Yes, you can get the energy gained by magnetising out of this plot, although no total energy is drawn. It's the grey area in panel (a), once you have the right conversion factor. The curves come from a Stoner model at zero temperature: a model d band with two electrons per atom, whose two spin bands shift apart in proportion to the moment $m$.

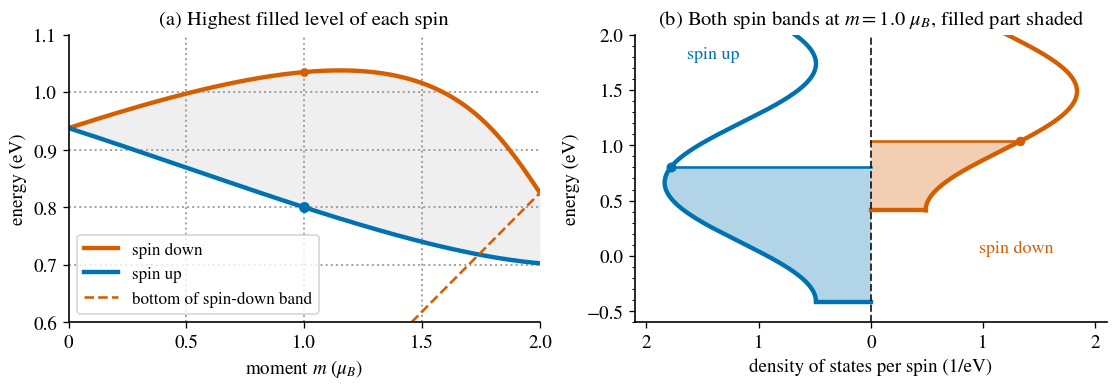

Take the two dots in panel (b). Moving a little charge from the top of the orange filling to the top of the blue one releases the height difference between them, per electron. Each electron that changes spin raises the moment by 2 $\mu_B$, so

$$\frac{dE}{dm} = -\frac{1}{2}\,(\text{orange} - \text{blue}),$$

with $E$ in eV per atom and $m$ in $\mu_B$. The total gain is therefore **half the grey area**.

The dotted grid makes this easy. One full box is $0.5\ \mu_B$ wide and 0.1 eV high, so it is worth $\tfrac12 \times 0.5 \times 0.1 = 0.025$ eV, or 25 meV per atom. Now count the grey boxes, column by column:

- **0 to 0.5:** nearly a triangle, about 0.65 box
- **0.5 to 1.0:** about 1.8 boxes
- **1.0 to 1.5:** your turn; average the heights at the two edges, then add a touch for the bulge
- **1.5 to 2.0:** about 2.2 boxes

Add the four and multiply by 25 meV. You should land near 0.18 eV per atom.

The same count shows where the gain comes from. The first two columns hold only about a third of it, so stopping at half the full moment would leave most of the energy unclaimed.

**To decide which moment the model settles at**, look for the place where the energy stops falling. Inside the plot that would need the solid curves to meet again, and after $m=0$ they never do. The peak of the orange curve isn't special here, because only the difference between the curves counts. At the right edge there is still a gap, but the dashed line has reached the solid orange curve: the highest filled spin-down level is now the band bottom, so no spin-down electrons are left to move. The moment stops at 2 $\mu_B$ because the supply runs out, with the energy still sloping downhill.

One caution if you try a shortcut through panel (b): don't sum the energies of all the filled levels and call that the total energy. The band shifts come from the electrons' interaction with each other, so that sum counts the interaction twice. The area method avoids this, since it uses the levels only to price the next small transfer at each moment.

Cost: the run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
